# Why does the rate equation never finish annihilating a finite number of Frenkel pairs?

**Question.** A single B ion has left a damage cascade inside a short section of a Si nanowire. I describe the damage as $N$ interstitials and $N$ vacancies in a volume $W$, and I let them recombine during the anneal. My rate equation gives a defect count that falls like $1/t$ and never reaches zero. But the section holds a whole number of pairs, and after $N$ recombinations nothing is left. What is the mean time until the last pair has gone, and does it grow without limit when the cascade contains more pairs?

---

**Answer.** The mean completion time is finite, and it stays below a bound that does not depend on $N$:

$$
\langle T_N\rangle=\frac{W}{k}\sum_{n=1}^{N}\frac1{n^2}<\frac{\pi^2}{6}\,\frac{W}{k}.
$$

Here $k$ is the recombination coefficient. The derivation follows, and then the reason why the rate equation gives a different answer.

## Premises and conventions

1. **Closed section.** At $t=0$ there are $N\ge 1$ interstitials and $N$ vacancies. None enter or leave, none are lost at the surface, and none form clusters. The boron atom is not counted as a defect and takes no part.
2. **Well-mixed defects.** Every interstitial–vacancy pair has the same probability per unit time of annihilating, $k/W$, whatever happened before. The temperature is held constant, so $k$ is constant. The clock starts once the defects are mixed.
3. **Irreversible recombination.** Each event removes one interstitial and one vacancy, and no new pairs are created.

The coefficient $k$, a volume per time, is defined by the bulk rate law $dC_I/dt=-k\,C_I C_V$, where $C_I$ and $C_V$ are numbers per volume. I abbreviate

$$
\tau=\frac{W}{k}.
$$

This is the mean lifetime of one interstitial and one vacancy left alone in the section. Angle brackets denote averages over many realizations of the same anneal.

## Step 1: the rate when $n$ pairs remain

Each event removes one defect of each kind, so the two numbers stay equal. Call their common value $n$. Each of the $n$ interstitials can meet each of the $n$ vacancies, which makes $n^2$ possible pairs. There is no factor $1/2$, because the partners belong to different species and no pair is counted twice.

The probability of one annihilation in a short time $dt$ is therefore

$$
n^2\,\frac{k}{W}\,dt=\frac{n^2}{\tau}\,dt,
$$

up to terms of higher order in $dt$. The count passes through $N, N-1,\dots,1,0$ in this order and stops at zero.

## Step 2: the wait at a given count

Let $U_n$ be the time spent with $n$ pairs, and let $S_n(u)$ be the probability that $U_n>u$. To survive until $u+du$, the state must survive until $u$ and then escape an event during $du$:

$$
S_n(u+du)=S_n(u)\left(1-\frac{n^2}{\tau}du\right).
$$

Hence $dS_n/du=-(n^2/\tau)S_n$. With $S_n(0)=1$ this gives

$$
S_n(u)=e^{-n^2u/\tau}.
$$

The probability density of the wait is $-dS_n/du$, and its mean is

$$
\langle U_n\rangle=\int_0^\infty u\,\frac{n^2}{\tau}\,e^{-n^2u/\tau}\,du=\frac{\tau}{n^2}.
$$

## Step 3: the completion time

Annihilation is complete when every wait has elapsed:

$$
T_N=U_N+U_{N-1}+\dots+U_1.
$$

The mean of a sum is the sum of the means, so

$$
\boxed{\;\langle T_N\rangle=\frac{W}{k}\sum_{n=1}^{N}\frac{1}{n^2}\;}
$$

Euler's sum $\sum_{n=1}^{\infty}1/n^2=\pi^2/6$ has positive terms. Stopping it at a finite $N$ leaves a smaller value, which proves the bound $\pi^2W/(6k)$.

The term $n=1$ alone contributes $\tau$. Since $\pi^2/6<2$, the last pair accounts for more than half of the mean completion time, however many pairs there were at the start.

A finite mean also ensures that the process ends. Markov's inequality for a non-negative random variable gives $P(T_N>t)\le\langle T_N\rangle/t$, which tends to zero as $t\to\infty$. The completion time is therefore finite with probability one.

## Step 4: what the rate equation does instead

Put $C_I=C_V=\nu/W$ into the bulk rate law, where $\nu(t)$ is a continuous count. Multiplying by $W$ gives

$$
\frac{d\nu}{dt}=-\frac{\nu^2}{\tau},\qquad \nu(0)=N.
$$

Separating the variables gives $1/\nu-1/N=t/\tau$, or

$$
\nu(t)=\frac{N}{1+Nt/\tau}.
$$

This is positive at every finite $t$. The time to come down to a level $M>0$ is

$$
t_{\rm det}(M)=\tau\int_M^N\frac{d\nu}{\nu^2}=\tau\left(\frac1M-\frac1N\right),
$$

and it diverges as $M\to0$.

The stochastic process has a sum in place of this integral. For an integer $M$ with $1\le M<N$, the mean time to come down from $N$ to $M$ pairs is

$$
t_{\rm st}(M)=\tau\sum_{n=M+1}^{N}\frac1{n^2}.
$$

For $n\ge2$,

$$
\frac1n-\frac1{n+1}=\frac1{n(n+1)}<\frac1{n^2}<\frac1{n(n-1)}=\frac1{n-1}-\frac1n .
$$

Summing from $M+1$ to $N$ makes both outer expressions telescope:

$$
\tau\left(\frac1{M+1}-\frac1{N+1}\right)<t_{\rm st}(M)<\tau\left(\frac1M-\frac1N\right)=t_{\rm det}(M).
$$

Down to one pair, both descriptions thus give finite times. They part at the last step. The sum ends with the term $n=1$, which costs $\tau$. The integral continues through fractional counts between one and zero, and there it diverges.

The same inequalities show how close a finite cascade comes to the bound. Replace $M$ by $N$ and let the upper limit go to infinity:

$$
\frac{\tau}{N+1}<\frac{\pi^2}{6}\tau-\langle T_N\rangle<\frac{\tau}{N}.
$$

## Step 5: the term missing from the rate equation

An event lowers $n$ by one and occurs at the rate $n^2/\tau$. Averaging over realizations gives

$$
\frac{d\langle n\rangle}{dt}=-\frac{\langle n^2\rangle}{\tau}
=-\frac{\langle n\rangle^2+\operatorname{Var}(n)}{\tau}.
$$

The rate equation results when the variance is dropped. Its effect at late times follows from the fact that $n$ is a non-negative integer, for which $n^2\ge n$. Therefore

$$
\frac{d\langle n\rangle}{dt}\le-\frac{\langle n\rangle}{\tau}
\quad\Longrightarrow\quad
\frac{d}{dt}\left(e^{t/\tau}\langle n\rangle\right)\le0
\quad\Longrightarrow\quad
\langle n(t)\rangle\le N e^{-t/\tau}.
$$

The mean count has an exponential upper bound, whereas $\nu(t)$ approaches $\tau/t$ at late times.

"Finishing" is a property of each realization, not of the average. The first wait can exceed any chosen $t$ with a positive probability, so $\langle n(t)\rangle$ is also positive at every finite $t$. It is the average of realizations that have reached zero and others that have not.

## Step 6: the spread of completion times

A mean alone does not say how long to anneal for a chosen probability of completion. By premise 2, the waits are independent of one another. An exponential wait with mean $\tau/n^2$ has variance $\tau^2/n^4$, so

$$
\operatorname{Var}(T_N)=\tau^2\sum_{n=1}^{N}\frac1{n^4}<\frac{\pi^4}{90}\tau^2 .
$$

For the full distribution, take the Laplace transform. Independence turns the average of the exponential into a product:

$$
\left\langle e^{-sT_N}\right\rangle=\prod_{m=1}^{N}\frac{m^2}{m^2+s\tau}
=\sum_{n=1}^{N}\frac{n^2c_n}{n^2+s\tau},
\qquad
c_n=\prod_{m\ne n}\frac{m^2}{m^2-n^2}.
$$

The second equality is the partial-fraction expansion, with $n^2c_n$ found by multiplying by $n^2+s\tau$ and setting $s\tau=-n^2$.

To evaluate $c_n$, split $m^2-n^2=(m-n)(m+n)$. With $m$ running from 1 to $N$ and $m=n$ left out,

$$
\prod_{m\ne n}m^2=\frac{(N!)^2}{n^2},\quad
\prod_{m\ne n}(m-n)=(-1)^{n-1}(n-1)!\,(N-n)!,\quad
\prod_{m\ne n}(m+n)=\frac{(N+n)!}{2n\,n!}.
$$

Dividing the first product by the other two gives

$$
c_n=\frac{2(-1)^{n-1}(N!)^2}{(N-n)!\,(N+n)!}.
$$

Each fraction $n^2/(n^2+s\tau)$ is the transform of the density $(n^2/\tau)e^{-n^2t/\tau}$. Integrating the resulting density of $T_N$ from $t$ to infinity yields

$$
P(T_N>t)=\sum_{n=1}^{N}c_n\,e^{-n^2t/\tau}.
$$

This is the probability that at least one pair is still present at time $t$.

## Numerical illustration: one cascade in a nanowire section

Take a model Si nanowire section of square cross-section, with side $a=$ 10 nm and length $L=$ 20 nm. One B cascade has left $N=$ 30 pairs in it. The faces and the two ends of the section reflect the defects, as premise 1 requires.

The assumed recombination coefficient at the anneal temperature is $k=$ 2 × 10⁻¹⁶ cm³/s. Both defect species have the assumed diffusivity $D=$ 10⁻⁶ cm²/s, and a pair reacts at an assumed contact radius $r=$ 0.5 nm. The times below are therefore those of the model.

**Are these parameters consistent with good mixing?** In a box with reflecting faces and $L>a$, the slowest non-uniform diffusion mode decays in the time $L^2/(\pi^2D)=$ 0.405 µs. The mean wait for the first annihilation is $\tau/N^2=$ 11.1 µs, more than ten times longer. All later mean waits are longer still.

Depletion around a reaction partner can be estimated from Smoluchowski's steady diffusion coefficient for an unbounded medium, $k_D=4\pi r(D+D)$. Equating the diffusive supply $k_D(C_\infty-C_r)$ to the consumption $kC_\infty$ gives a fractional depletion at contact of $k/k_D=$ 1.6 × 10⁻⁴.

**Completion time.** The volume is $W=a^2L=$ 2000 nm³, so $\tau=W/k=$ 10 ms. The results are:

| Quantity | Value |
|---|---|
| Sum $\sum_{n=1}^{N}1/n^2$ | 1.612 |
| Mean completion time $\langle T_N\rangle$ | 16.1 ms |
| Bound $\pi^2W/(6k)$ for any $N$ | 16.45 ms |
| Standard deviation of $T_N$ | 10.4 ms |
| Share of the last pair in $\langle T_N\rangle$ | 0.620 |
| Time at which $P(T_N>t)=$ 0.01 | 52.7 ms |
| Rate-equation count $\nu$ at $t=\langle T_N\rangle$ | 0.608 |
| Time at which $\nu=$ 0.01 | 1000 ms |

After 52.7 ms, the probability that any pair remains is 0.01. The rate equation takes more than ten times as long to bring its continuous count down to the same number, and it still has not reached zero. In this model section, the mean time to complete annihilation is **16.1 ms**, and no larger initial number of pairs can raise it to 16.45 ms while $W$ and $k$ stay the same.

On the logarithmic scale, the probability $P(T_N>t)$ that any pair remains becomes a straight descending line at late times, while the rate-equation count $\nu(t)$ flattens out. Both are plotted against time for $N=$ 30 and $\tau=$ 10 ms. The marked lines cross where the probability has fallen to 0.01, and there $\nu$ is still above 0.100.

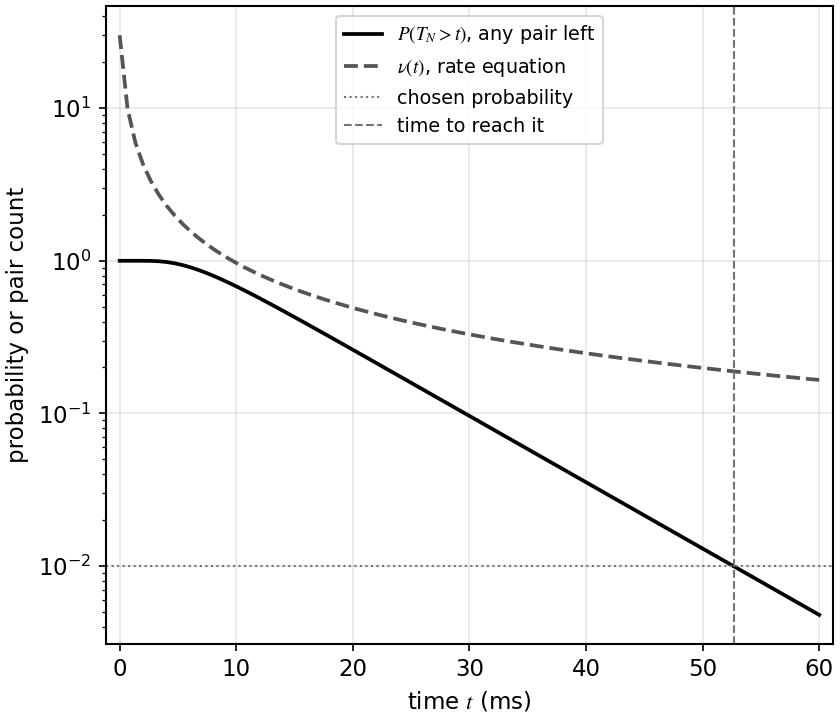

